# Slope of the density-maximum line and the compressibility anomaly

## 1. Premises and conventions

**P1 (smooth, locally stable phase).** A one-component liquid is described on an open region of the $(T,P)$ plane by a molar Gibbs energy $g(T,P)$ with continuous partial derivatives up to fourth order. The molar volume $v=(\partial g/\partial P)_T>0$ then has continuous partial derivatives up to third order. The phase is locally stable: its isothermal compressibility $\kappa_T$ and its molar heat capacity $c_V$ are positive. Metastable states, supercooled or at negative pressure, are admitted on these terms.

**P2 (non-degenerate density maximum).** The region contains a point at which

$$\left(\frac{\partial v}{\partial T}\right)_P=0,\qquad \left(\frac{\partial^2 v}{\partial T^2}\right)_P>0 .$$

The mass density is the molar mass divided by $v$, so it has a maximum along the isobar at this point. The set of such points is the line of temperatures of maximum density, or TMD line.

**P3 (non-degenerate compressibility extremum, used in Section 5).** At the points considered where $(\partial\kappa_T/\partial T)_P$ vanishes, $(\partial^2\kappa_T/\partial T^2)_P\neq0$.

The thermal expansivity and the isothermal compressibility are defined by

$$\alpha=\frac1v\left(\frac{\partial v}{\partial T}\right)_P,\qquad \kappa_T=-\frac1v\left(\frac{\partial v}{\partial P}\right)_T .$$

The *compressibility anomaly* means $(\partial\kappa_T/\partial T)_P<0$, that is, a rise of $\kappa_T$ on isobaric cooling. An extremum of $\kappa_T$ means an extremum with respect to $T$ at fixed $P$.

The *slope* of a line is $dP/dT$, with $P$ as ordinate and $T$ as abscissa. An infinite slope therefore means $dT/dP=0$. A prime denotes $d/dP$ along a line.

With a constant reference volume $v_0$, define

$$f(T,P)=\ln\frac{v(T,P)}{v_0}.$$

Subscripts on $f$ denote partial derivatives. Subscripts on compressibilities and heat capacities name the variable held fixed. In this notation

$$\alpha=f_T,\qquad \kappa_T=-f_P . \tag{1}$$

## 2. The identity that links the two response functions

By P1 the second derivatives of $f$ are continuous, so Schwarz's theorem gives $f_{PT}=f_{TP}$. Differentiating the two members of (1) yields

$$\left(\frac{\partial\kappa_T}{\partial T}\right)_P=-f_{TP}=-\left(\frac{\partial\alpha}{\partial P}\right)_T . \tag{2}$$

Equation (2) holds throughout the region. It shows that $\kappa_T$ rises on cooling at those states where compression raises the expansivity.

The temperature derivative of $\alpha$ follows from the quotient rule:

$$f_{TT}=\left(\frac{\partial\alpha}{\partial T}\right)_P=\frac1v\left(\frac{\partial^2v}{\partial T^2}\right)_P-\frac1{v^2}\left(\frac{\partial v}{\partial T}\right)_P^2=\frac1v\left(\frac{\partial^2v}{\partial T^2}\right)_P-\alpha^2 .$$

On the TMD line $\alpha=0$, so the last term drops out. By P2,

$$f_{TT}=\frac1v\left(\frac{\partial^2v}{\partial T^2}\right)_P>0\qquad\text{on the TMD line.} \tag{3}$$

## 3. The slope of the TMD line

**Existence of the line.** The function $f_T$ is twice continuously differentiable by P1. At the point named in P2 it vanishes, and its temperature derivative is positive by (3). The implicit function theorem then gives a locally unique, twice continuously differentiable function $T_m(P)$ with

$$f_T\big(T_m(P),P\big)=0 . \tag{4}$$

By continuity $f_{TT}$ stays positive near the starting point, so the neighbouring solutions of (4) are also density maxima. The TMD line can thus be parametrised by pressure near each of its points.

**Differentiation along the line.** Equation (4) holds on an interval of pressures, so the total pressure derivative of its left side vanishes. The chain rule gives

$$f_{TT}\,T_m'+f_{TP}=0 . \tag{5}$$

The first term is the change of $\alpha$ caused by the shift in temperature, and the second is the change caused by compression. They cancel because $\alpha$ stays zero along the line.

**Elimination of the mixed derivative.** Equation (2) replaces $-f_{TP}$ by $(\partial\kappa_T/\partial T)_P$, and (3) replaces $f_{TT}$ by the curvature of the volume. Equation (5) becomes

$$\left(\frac{\partial\kappa_T}{\partial T}\right)_P=\frac1v\left(\frac{\partial^2v}{\partial T^2}\right)_P\frac{dT_m}{dP}\qquad\text{on the TMD line.} \tag{6}$$

Where $T_m'\neq0$, the function $T_m(P)$ has a local inverse whose derivative is $(dP/dT)_{\mathrm{TMD}}=1/T_m'$. Hence

$$\boxed{\left(\frac{\partial\kappa_T}{\partial T}\right)_P=\frac{\dfrac1v\left(\dfrac{\partial^2v}{\partial T^2}\right)_P}{\left(\dfrac{dP}{dT}\right)_{\mathrm{TMD}}}}\qquad\text{on the TMD line.} \tag{7}$$

The partial derivatives are taken along the isobar through the chosen point of the line, while the slope is taken along the line itself. Equation (6) rests on P1 and P2. Equation (7) needs $T_m'\neq0$ in addition, so (6) is the form to use at a point of infinite slope.

## 4. Consequences for the compressibility

**Sign rule.** The numerator of (7) is positive by (3). On the TMD line, $(\partial\kappa_T/\partial T)_P$ therefore has the sign of the slope, and (6) covers the remaining case:

| Slope of the TMD line | $T_m'$ | $(\partial\kappa_T/\partial T)_P$ | $\kappa_T$ on cooling through $T_m$ |
|---|---|---|---|
| negative | negative | negative | rises |
| infinite | zero | zero | is stationary |
| positive | positive | positive | falls |

If compression moves the density maximum to lower temperature, the liquid must show the compressibility anomaly at that maximum.

**Extent of the anomaly.** Take an isobar on which $T_m'<0$. The derivative $(\partial\kappa_T/\partial T)_P$ is continuous and is negative at $T_m$, so it is negative on an open interval around $T_m$. On each side this interval extends to the nearest zero of the derivative or, if there is none, to the edge of the region.

Suppose further that the derivative is positive at some $T_1>T_m$, and that the isobar between the two temperatures lies in the region. The continuous function $\kappa_T$ attains a least value on $[T_m,T_1]$. That value is not at $T_m$, where $\kappa_T$ is decreasing, nor at $T_1$, where it is increasing. The compressibility then has a minimum at a temperature above that of the density maximum.

**Adiabatic compressibility.** For a phase obeying P1, the standard thermodynamic relations between the response functions are

$$\kappa_S=\kappa_T-\frac{Tv\alpha^2}{c_P},\qquad c_P=c_V+\frac{Tv\alpha^2}{\kappa_T}. \tag{8}$$

The second gives $c_P\ge c_V>0$. The temperature derivative of the difference $\kappa_T-\kappa_S$ is

$$\alpha^2\left(\frac{\partial}{\partial T}\frac{Tv}{c_P}\right)_P+\frac{2Tv\alpha}{c_P}\left(\frac{\partial\alpha}{\partial T}\right)_P ,$$

and both terms vanish when $\alpha=0$. On the TMD line the two compressibilities thus have the same value and the same temperature derivative. Equations (6) and (7) hold for $\kappa_S$ as well.

## 5. Crossing with the line of compressibility extrema

**The line of extrema.** By (2), $\kappa_T$ is stationary along an isobar where $f_{TP}=0$. By P3,

$$f_{TTP}=-\left(\frac{\partial^2\kappa_T}{\partial T^2}\right)_P\neq0$$

at such a point, so the point is a minimum or a maximum. The implicit function theorem, applied to the continuously differentiable function $f_{TP}$, gives a line $T_e(P)$ with $f_{TP}(T_e(P),P)=0$. Differentiation along this line yields

$$f_{TTP}\,T_e'+f_{TPP}=0,\qquad\text{that is,}\qquad \left(\frac{\partial^2\kappa_T}{\partial T^2}\right)_PT_e'=f_{TPP}. \tag{9}$$

**Location of a common point.** Let $(T^*,P^*)$ lie on both lines. The left side of (6) vanishes there. The factor multiplying $T_m'$ is positive, so $T_m'=0$.

Conversely, let $T_m'=0$ at a point of the TMD line. Then (6) makes $\kappa_T$ stationary, and P3 makes the point an extremum. For a point of the TMD line, under P1 to P3,

$$\boxed{\kappa_T\text{ has an extremum}\iff \frac{dT_m}{dP}=0\iff\text{the TMD line has infinite slope.}} \tag{10}$$

**The lines cross.** To compare their directions, differentiate (5) once more along the TMD line, which P1 permits:

$$f_{TTT}\,(T_m')^2+2f_{TTP}\,T_m'+f_{TPP}+f_{TT}\,T_m''=0 .$$

At the common point the first two terms vanish, leaving $f_{TPP}=-f_{TT}T_m''$. Inserting this in (9) and using (3) gives

$$\left(\frac{\partial^2\kappa_T}{\partial T^2}\right)_P\frac{dT_e}{dP}=-\frac1v\left(\frac{\partial^2v}{\partial T^2}\right)_P\frac{d^2T_m}{dP^2}\qquad\text{at }(T^*,P^*). \tag{11}$$

If $T_m''\neq0$, the TMD line turns back in temperature at this point. Equation (11) then gives $T_e'\neq0$, whereas $T_m'=0$. The difference $T_e-T_m$ has a simple zero and changes sign, so the two lines cross with different tangents. If $T_m''=0$, both derivatives vanish and the lines are tangent.

**Type of extremum at the crossing.** Let $T_m''<0$, so that $T^*$ is a local maximum of $T_m(P)$. The right side of (11) is positive. A line of compressibility minima therefore crosses with positive slope, and a line of maxima crosses with negative slope. Just above $P^*$ the TMD line is negatively sloped and $\kappa_T$ rises on cooling through it; just below $P^*$ it falls. For $T_m''>0$ all these signs are reversed.

## 6. The rise needs no singularity

The proof is by construction: an analytic, locally stable liquid is given that has a negatively sloped TMD line.

### Equation of state

Put $x=T-T_0$ and $y=P-P_0$, where $(T_0,P_0)$ is a reference state. Take $v=v_0e^{f}$ with

$$f=\tfrac12ax^2-\kappa_0y-asxy-\tfrac12bx^2y+\tfrac12qxy^2 . \tag{12}$$

The constants $a$, $b$, $q$ and $\kappa_0$ are positive, and $s$ is negative. Equation (1) gives

$$\alpha=(a-by)x-asy+\tfrac12qy^2, \tag{13}$$

$$\kappa_T=\kappa_0+asx+\tfrac12bx^2-qxy . \tag{14}$$

Their temperature derivatives are

$$f_{TT}=a-by,\qquad \left(\frac{\partial\kappa_T}{\partial T}\right)_P=as+bx-qy,\qquad \left(\frac{\partial^2\kappa_T}{\partial T^2}\right)_P=b . \tag{15}$$

Restrict the model to the rectangle $|x|\le X$, $|y|\le Y$, with $X<T_0$ and $Y<a/b$. Then $f_{TT}>0$, so every zero of $\alpha$ is a density maximum and P2 holds at the reference state. P3 holds because $b>0$.

### Stability

Completing the square in (14) gives

$$\kappa_T=\kappa_0-\frac{(as-qy)^2}{2b}+\frac b2\left(x+\frac{as-qy}{b}\right)^2\ \ge\ \kappa_0-\frac{(a|s|+qY)^2}{2b}\equiv\kappa_{\mathrm{low}} . \tag{16}$$

Choose the constants so that $\kappa_{\mathrm{low}}>0$. A Gibbs energy that reproduces the volume (12) is

$$g(T,P)=C\left[T-T_0-T\ln\frac{T}{T_0}\right]+\int_{P_0}^{P}v(T,\tilde P)\,d\tilde P , \tag{17}$$

with a constant $C$. From $c_P=-T(\partial^2g/\partial T^2)_P$ and (8),

$$c_V=C-T\int_{P_0}^{P}\frac{\partial^2v}{\partial T^2}\,d\tilde P-\frac{Tv\alpha^2}{\kappa_T}.$$

The two subtracted terms do not depend on $C$. They are continuous on the closed rectangle and hence bounded there. Any $C$ above the maximum of their sum makes $c_V$ positive. The function (17) is analytic, and P1 holds in the interior of the rectangle.

### The two lines

Setting (13) to zero gives the TMD line, and setting the middle member of (15) to zero gives the line of compressibility minima:

$$T_m=T_0+\frac{asy-\tfrac12qy^2}{a-by},\qquad T_e=T_0+\frac{qy-as}{b}. \tag{18}$$

The quotient rule gives

$$T_m'=\frac{as-qy+b\,(T_m-T_0)}{a-by}=\frac{a^2s-aqy+\tfrac12bqy^2}{(a-by)^2}. \tag{19}$$

Multiplying the first form by $f_{TT}=a-by$ reproduces $(\partial\kappa_T/\partial T)_P$ of (15) at $x=T_m-T_0$, in agreement with (6).

At $y=0$ one finds $T_m=T_0$, $T_m'=s$ and $f_{TT}=a$. Thus $s$ is the pressure shift of the density maximum at the reference state, and $a$ is the relative curvature of the volume there. On this isobar $(\partial\kappa_T/\partial T)_P=as+bx$ is negative for all $x\le0$. The compressibility rises on cooling from $T_0$ to the edge of the rectangle, and it remains a bounded polynomial.

The numerator of the second form in (19) vanishes at $y=(a/b)\big[1\pm\sqrt{1-2bs/q}\,\big]$. Since $s<0$, the square root exceeds one. The upper sign gives $y>a/b$, outside the rectangle. The lower sign gives

$$P^*=P_0+\frac ab\left[1-\sqrt{1-\frac{2bs}{q}}\right]<P_0 . \tag{20}$$

By (18), the first form in (19) equals $b(T_m-T_e)/(a-by)$. The two lines therefore meet at $P^*$, in agreement with (10), provided the point lies in the rectangle. Differentiating this form at $P^*$, where $T_m'=0$ and $T_e'=q/b$, gives

$$T_m''=-\frac{q}{a-b(P^*-P_0)}<0 . \tag{21}$$

Both sides of (11) then equal $q$.

### A singularity is not excluded either

Choose $T_s$ with $T_0-X<T_s<T_0$ and a constant $\varepsilon>0$. For $T>T_s$ replace $f$ by

$$\hat f=f-\frac{\varepsilon\,y\,x^4}{T-T_s}.$$

The added term is of fifth order at the reference state, so it changes none of the quantities in (7) there. On the isobar $y=0$ it leaves $v$, $\alpha$ and the $c_P$ obtained from (17) unchanged. It adds $\varepsilon x^4/(T-T_s)$ to $\kappa_T$, which by (8) cannot lower $c_V$. The modified liquid is therefore locally stable on this isobar above $T_s$, and by continuity in a neighbourhood of it, yet its compressibility diverges as $T\to T_s$ from above.

The two liquids have the same TMD slope and the same $(\partial\kappa_T/\partial T)_P$ at the reference state. A negative slope forces the rise of $\kappa_T$ at the density maximum, but it neither requires nor excludes a divergence at a lower temperature.

## 7. Numerical illustration: a model of liquid H₂O at 1 bar

Take the liquid (12) at $P_0$ = 1 bar with the following assumed parameters. All results below belong to this model.

| Parameter | Meaning | Assumed value |
|---|---|---|
| $T_0$ | temperature of maximum density at $P_0$ | 277 K |
| $s$ | pressure shift of the density maximum | −0.02 K/bar |
| $a$ | $v^{-1}(\partial^2v/\partial T^2)_P$ at the reference state | 1.6 × 10⁻⁵ K⁻² |
| $\kappa_0$ | compressibility at the reference state | 5.0 × 10⁻⁵ bar⁻¹ |
| $b$ | temperature curvature of $\kappa_T$ | 8.0 × 10⁻⁹ bar⁻¹ K⁻² |
| $q$ | pressure curvature of $\alpha$ | 4.0 × 10⁻¹⁰ K⁻¹ bar⁻² |

The assumed half-widths of the rectangle are $X$ = 50 K and $Y$ = 1000 bar. The pressure half-width is below $a/b$ = 2000 bar, and (16) gives the positive bound $\kappa_{\mathrm{low}}$ = 1.76 × 10⁻⁵ bar⁻¹. The conditions of Section 6 are met.

**At the density maximum.** The slope of the TMD line is $1/s$ = −50 bar/K. Equation (7) gives

$(\partial\kappa_T/\partial T)_P=as$ = **−3.2 × 10⁻⁷ bar⁻¹ K⁻¹**.

Relative to $\kappa_0$, the compressibility rises at a rate of 0.64 % per kelvin of cooling. The absolute rate $as$ is fixed by the curvature of the volume and the shift of its minimum, and is independent of $\kappa_0$, $b$ and $q$.

**Along the isobar.** Cooling by 20 K, to 257 K, raises $\kappa_T$ according to (14) to 5.80 × 10⁻⁵ bar⁻¹, an increase of 16 %. On heating, $\kappa_T$ passes through its minimum at $T_e=T_0-as/b$ = 317 K, where it equals 4.36 × 10⁻⁵ bar⁻¹. The minimum lies above the density maximum, as Section 4 requires.

**Along the TMD line.** In the next table $T_m$ comes from (18), $T_m'$ from (19), and the last two columns from (15). In each row the last entry equals the product of the two before it, which is (6).

| $P$ (bar) | $T_m$ (K) | $T_m'$ (K/bar) | $f_{TT}$ (K⁻²) | $(\partial\kappa_T/\partial T)_P$ (bar⁻¹ K⁻¹) |
|---|---|---|---|---|
| 300 | 268.7 | −0.0372 | 1.36 × 10⁻⁵ | −5.06 × 10⁻⁷ |
| 1 | 277.0 | −0.0200 | 1.60 × 10⁻⁵ | −3.20 × 10⁻⁷ |
| −300 | 281.2 | −0.00900 | 1.84 × 10⁻⁵ | −1.66 × 10⁻⁷ |
| −682 | 282.8 | 0 | 2.15 × 10⁻⁵ | 0 |
| −900 | 282.4 | 0.00361 | 2.32 × 10⁻⁵ | 8.38 × 10⁻⁸ |

**At the crossing.** Equations (20) and (18) place the point of infinite slope at $P^*$ = −682 bar and $T^*$ = 282.8 K, inside the rectangle. There (21) gives $T_m''$ = −1.86 × 10⁻⁵ K/bar², so $T^*$ is the highest temperature of maximum density in the model. The line of compressibility minima crosses at this point with the positive slope $b/q$ = 20 bar/K. At pressures above $P^*$, which include 1 bar, the TMD line is negatively sloped and $\kappa_T$ rises on cooling through it; at pressures below $P^*$ the slope is positive and $\kappa_T$ falls.

The temperatures $T_m$ of the density maximum and $T_e$ of the compressibility minimum, both from (18) with the assumed parameters, are plotted against pressure, so that an infinite slope $dP/dT$ appears here as a horizontal tangent. The lines cross at $P^*$ = −682 bar, exactly where $T_m$ reaches its highest value of 282.8 K. The compressibility anomaly occupies the region $T<T_e$, which contains the TMD line only at pressures above $P^*$.

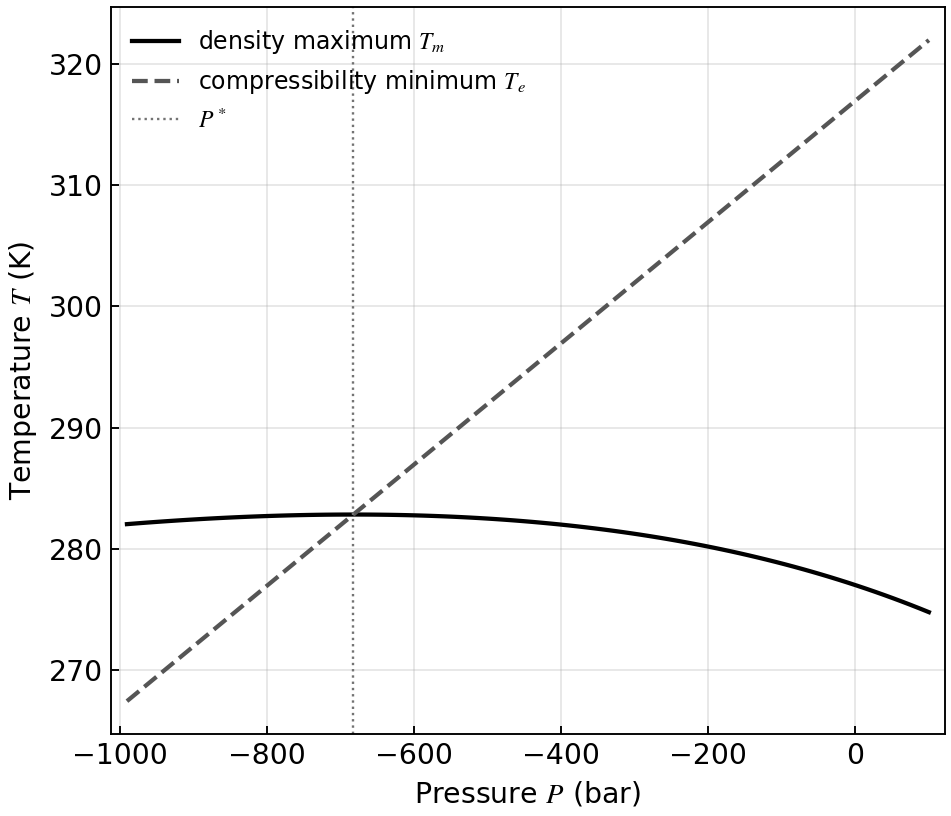

